# Goldsmid–Sharp gap estimate from the thermopower peak

The peak of the Seebeck coefficient against temperature gives an estimate of the band gap of a doped semiconductor:

$$E_g\simeq 2e\,|S|_{\max}T_{\max}.$$

The derivation below obtains this from a two-band model, gives the leading deviation, and turns the result into a correction formula. The case treated is n-type. For p-type material, exchange the roles of the two bands and reverse the sign of $S$.

## Premises and conventions

- $e>0$ is the elementary charge, and $T$ is the absolute temperature.
- There is one parabolic, isotropic conduction band with edge $E_c$ and one such valence band with edge $E_v$. The gap $E_g=E_c-E_v$ does not depend on temperature.
- Both carrier types are non-degenerate, so Maxwell–Boltzmann statistics apply.
- The relaxation time varies as $\tau\propto z^{r}$ in both bands, where $z$ is the carrier's kinetic energy divided by $k_BT$ and $r>-5/2$. Write $a=r+5/2$.
- The net donor density $N$ is fully ionised and fixed.
- The mobility ratio $w=\mu_n/\mu_p$ and the density-of-states masses $m_n$, $m_p$ do not depend on temperature.
- The electrons of both bands share one electrochemical potential $\mu$.

Two dimensionless energies are used throughout:

$$g=\frac{E_g}{k_BT},\qquad \eta=\frac{\mu-E_c}{k_BT}.$$

## Step 1: Seebeck coefficient of each band

Let $\mathcal E=\nabla\mu/e$. The Boltzmann equation in the relaxation-time approximation gives the current density of one band as

$$J=\int \Sigma(E)\left(-\frac{\partial f}{\partial E}\right)\left[\mathcal E+\frac{E-\mu}{eT}\nabla T\right]dE,$$

where $f$ is the Fermi function and $\Sigma\propto\tau v^2D$, with $v$ the carrier velocity and $D$ the density of states. The Seebeck coefficient is $S=\mathcal E/\nabla T$ at $J=0$. Hence

$$S=-\frac{\langle E-\mu\rangle}{eT},$$

where the average has the weight $\Sigma\,(-\partial f/\partial E)$.

For a parabolic band $v^2\propto z$ and $D\propto z^{1/2}$, so $\Sigma\propto z^{r+3/2}$. Without degeneracy $-\partial f/\partial E\propto e^{-z}$ in either band. The mean kinetic energy in units of $k_BT$ is therefore

$$\langle z\rangle=\frac{\int_0^\infty z^{r+5/2}e^{-z}dz}{\int_0^\infty z^{r+3/2}e^{-z}dz}=\frac{\Gamma(r+7/2)}{\Gamma(r+5/2)}=a.$$

In the conduction band $E=E_c+zk_BT$, and in the valence band $E=E_v-zk_BT$. Inserting these energies gives

$$S_n=-\frac{k_B}{e}(a-\eta),\qquad S_p=+\frac{k_B}{e}(a+g+\eta).$$

## Step 2: Two bands in parallel

Each band carries $J_i=\sigma_i(\mathcal E-S_i\nabla T)$. Setting $J_n+J_p=0$ yields

$$S=\frac{\sigma_nS_n+\sigma_pS_p}{\sigma_n+\sigma_p}.$$

Define the conductivity ratio $b=\sigma_p/\sigma_n$ and the positive-going quantity $s=-eS/k_B$. Then

$$s=\frac{(a-\eta)-b(a+g+\eta)}{1+b}=a-\eta-\frac{Gb}{1+b},\qquad G=g+2a.\tag{1}$$

The second form follows because the two bracketed terms $a-\eta$ and $a+g+\eta$ add up to $G$.

## Step 3: Activated minority carriers

The carrier densities are

$$n=N_ce^{\eta},\qquad p=N_ve^{-g-\eta},\qquad N_{c,v}=2\left(\frac{m_{n,p}k_BT}{2\pi\hbar^2}\right)^{3/2}.$$

Their product $np=N_cN_ve^{-g}$ contains no Fermi level. With $y=p/n$, the conductivity ratio is

$$b=\frac{y}{w}=\frac{e^{-2\eta-g}}{A},\qquad A=w\,\frac{N_c}{N_v}=w\left(\frac{m_n}{m_p}\right)^{3/2}.$$

$A$ is the majority-to-minority weighted mobility ratio. Solving for the Fermi level gives

$$-\eta=\frac{g}{2}+\frac12\ln(Ab).$$

Substitution into (1) eliminates $\eta$:

$$s=\frac{G}{2}\,\frac{1-b}{1+b}+\frac12\ln(Ab).\tag{2}$$

The term $g/2$ contained in $G/2$ is the source of the factor 2 in the gap estimate. What remains is to find $b$ at the peak.

## Step 4: The condition $dS/dT=0$

Let $L=T\,d/dT$ at fixed $N$. Since $S=-(k_B/e)s$, the conditions $dS/dT=0$ and $Ls=0$ are the same.

The gap is constant, so $Lg=LG=-g$. Both $N_c$ and $N_v$ vary as $T^{3/2}$, so

$$L\ln(np)=g+3\equiv h.$$

Neutrality, $n-p=N$, gives $Ln=Lp$, or $L\ln n=y\,L\ln p$. Together these two relations yield

$$L\ln n=\frac{hy}{1+y},\qquad L\ln p=\frac{h}{1+y},\qquad L\ln b=h\,\frac{1-y}{1+y}.$$

From $\eta=\ln(n/N_c)$ it follows that

$$L\eta=\frac{hy}{1+y}-\frac32.$$

Differentiating (1) term by term, with $L[b/(1+b)]=b\,(L\ln b)/(1+b)^2$, gives $Ls=F$, where

$$F=\frac32-\frac{hy}{1+y}+\frac{gb}{1+b}-\frac{Gh\,b}{(1+b)^2}\,\frac{1-y}{1+y},\qquad y=wb.\tag{3}$$

The term $3/2$ is the rise of $s$ caused by the growing density of states at constant $n$. The last term is the compensation by activated holes. The peak satisfies $F=0$.

Equation (3) contains $g$, $a$ and $w$, but neither $N$ nor $A$. One may therefore choose $g$ at the peak and solve for $b$. The corresponding doping then follows from $np=n^2y$ and $N=n(1-y)$:

$$N=\sqrt{N_cN_v}\;e^{-g/2}\,\frac{1-y}{\sqrt y}.$$

## Step 5: Locating the peak for a large gap

Set $b=\beta/g^2$ and let $g\to\infty$ at fixed $a$, $w$ and $\beta$. In (3) the second and third terms vanish as $1/g$. In the last term $Gh/g^2\to1$, so

$$F\to\frac32-\beta.$$

With $u=1/g$, $F$ is a smooth function of $\beta$ and $u$ near $u=0$, and $\partial F/\partial\beta=-1$ at $u=0$. The implicit function theorem then gives a root

$$\beta=\frac32+O(1/g),\qquad b=\frac{3}{2g^2}\left[1+O(1/g)\right].\tag{4}$$

This root is a maximum of $s$. Along a temperature sweep,

$$L\beta=\beta\left[h\,\frac{1-y}{1+y}-2\right],\qquad Lu=u.$$

At the root, $LF=(\partial F/\partial\beta)L\beta+(\partial F/\partial u)Lu=-\beta g+O(1)$, which is negative for large $g$. Because $Ls=0$ there, $LF=L^2s=T^2\,d^2s/dT^2$, so the curvature of $s(T)$ is negative.

The non-degeneracy premise is consistent with this limit. At the peak $Ab\propto g^{-2}$, hence $\eta=-g/2+\ln g+O(1)\to-\infty$. The corresponding hole quantity, $-g-\eta=-g/2-\ln g+O(1)$, also tends to $-\infty$.

## Step 6: The estimate and its deviation

Equation (2) at the peak gives $s\to g/2$ to leading order, so $s>0$ and $|S|=k_Bs/e$ for large $g$. Define the ratio of estimated to actual gap:

$$\rho=\frac{2e|S|_{\max}T_{\max}}{E_g}=\frac{2s}{g}=\frac1g\left[G\,\frac{1-b}{1+b}+\ln(Ab)\right].\tag{5}$$

Inserting (4), and using $Gb=O(1/g)$, gives

$$\rho=1+\frac{2a+\ln A+\ln\frac32-2\ln g}{g}+O(1/g^2).\tag{6}$$

As $g\to\infty$ at fixed $a$, $w$ and $A$, $\rho\to1$. This is the Goldsmid–Sharp estimate:

$$\boxed{E_g\simeq2e\,|S|_{\max}T_{\max}}$$

Three consequences follow.

- **Role of $g$.** The term $-2\ln g$ eventually outweighs the constants in (6). For sufficiently large $g$ the estimate therefore lies below the gap and approaches it from below.
- **Role of $A$.** The root $b$ of (3) does not depend on $A$. At fixed $g$, $a$ and $w$, equation (5) gives $\partial\rho/\partial\ln A=1/g$. A larger majority-to-minority ratio raises the estimate.
- **Role of $a$ and $w$.** The scattering parameter $a$ enters the leading deviation directly. At fixed $A$, the mobility ratio $w$ enters through the correction to $b$ and first appears in $\rho$ at order $1/g^2$.

## Step 7: A correction formula for moderate gaps

A more accurate root follows by keeping all terms of (3) that are linear in $b$:

$$F=\frac32-\left[h(G+w)-g\right]b+O(g^2b^2).$$

Setting the linear part to zero gives

$$b_1=\frac{3}{2\left[(g+3)(g+2a+w)-g\right]}.\tag{7}$$

The dropped terms are smaller than the retained linear term by a factor of order $b$, which is of order $1/g^2$. Thus $b=b_1[1+O(1/g^2)]$, and using $b_1$ in (5) leaves an error of order $1/g^3$ in $\rho$.

Equation (7) also shows what happens when the mobility ratio changes at fixed masses and fixed $g$. Then $A\propto w$, and

$$Ab_1\propto\frac{w}{(g+3)(g+2a+w)-g}$$

increases with $w$, because $(g+3)(g+2a)>g$. At the same time $b_1$ decreases, which raises $(1-b_1)/(1+b_1)$. Both terms of (5), evaluated with $b_1$, therefore grow with $w$.

To correct a reading of $|S|_{\max}$ and $T_{\max}$ when $a$, $w$ and $A$ are known, form $s=e|S|_{\max}/k_B$ and solve the following equation for $g$, with $b_1$ from (7):

$$2s=(g+2a)\,\frac{1-b_1}{1+b_1}+\ln(Ab_1).\tag{8}$$

The corrected gap is $E_g=g\,k_BT_{\max}$.

## Numerical illustration: a model of n-type Mg₂Sn

Treat n-type Mg₂Sn as a two-band semiconductor obeying the premises above. All its parameters are assumed, and the results belong to this model:

- gap $E_g$ = 0.3 eV
- net donor density $N$ = 10¹⁸ cm⁻³
- masses $m_n$ = 1.2 and $m_p$ = 1.0, in units of the free-electron mass
- mobility ratio $w$ = 2
- scattering exponent $r$ = −0.5, so $a$ = 2

The weighted mobility ratio is $A$ = 2.63.

**Finding the peak.** At each temperature, neutrality and $np=N_cN_ve^{-g}$ give

$$n=\frac{N+\sqrt{N^2+4N_cN_ve^{-g}}}{2},\qquad p=\frac{N_cN_ve^{-g}}{n}.$$

These densities fix $\eta$ and $b$, and (1) then gives $s(T)$. The numerical maximum lies at $T_{\max}$ = 313 K, with $|S|_{\max}$ = 0.469 mV/K. There $g$ = 11.1 and $b$ = 0.00676. The ratio $n/N_c$ = 0.0288 is below one twentieth, in line with the non-degeneracy premise.

**Applying the estimate.** The peak values give

$$2e\,|S|_{\max}T_{\max}=$$

0.294 eV, or $\rho$ = 0.979. The estimate lies slightly below the assumed gap, by 2.1 percent.

**Checking the deviation.** The leading form (6) without its remainder gives $\rho$ = 1.05, on the other side of 1. At this value of $g$ the higher-order terms therefore decide the sign of the deviation. Equation (5) with $b_1$ from (7) gives $\rho$ = 0.976, on the correct side.

The ratio $\rho$ of estimated to actual gap is plotted against $g$ at the peak for $a$ = 2, $w$ = 2 and $A$ = 2.63, with the doping adjusted to each $g$. The curve with $b_1$ stays close to the full result, whereas the leading form lies above it and falls below 1 only at a larger $g$. Over the right-hand part of the plot, all three curves lie below 1.

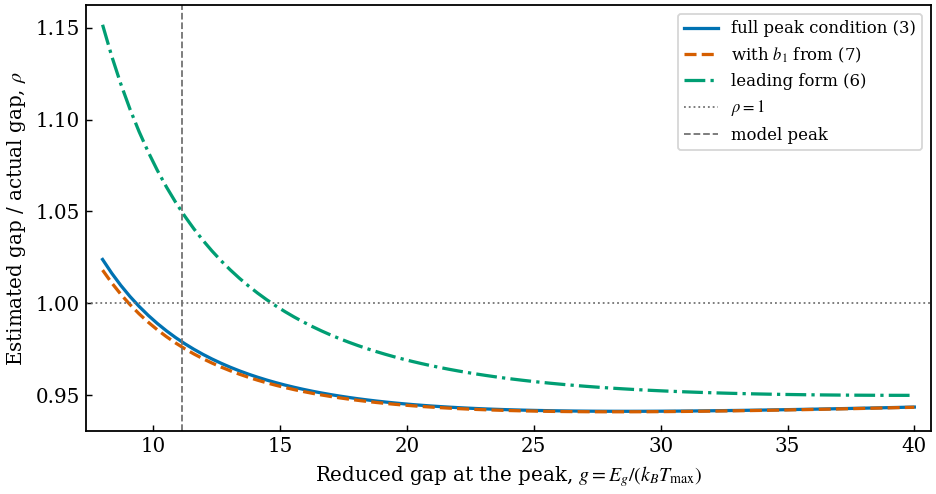

**Correcting the reading.** Solving (8) with the peak values and the model's $a$, $w$ and $A$ gives a gap of 0.301 eV, closer to the assumed 0.3 eV than the uncorrected estimate.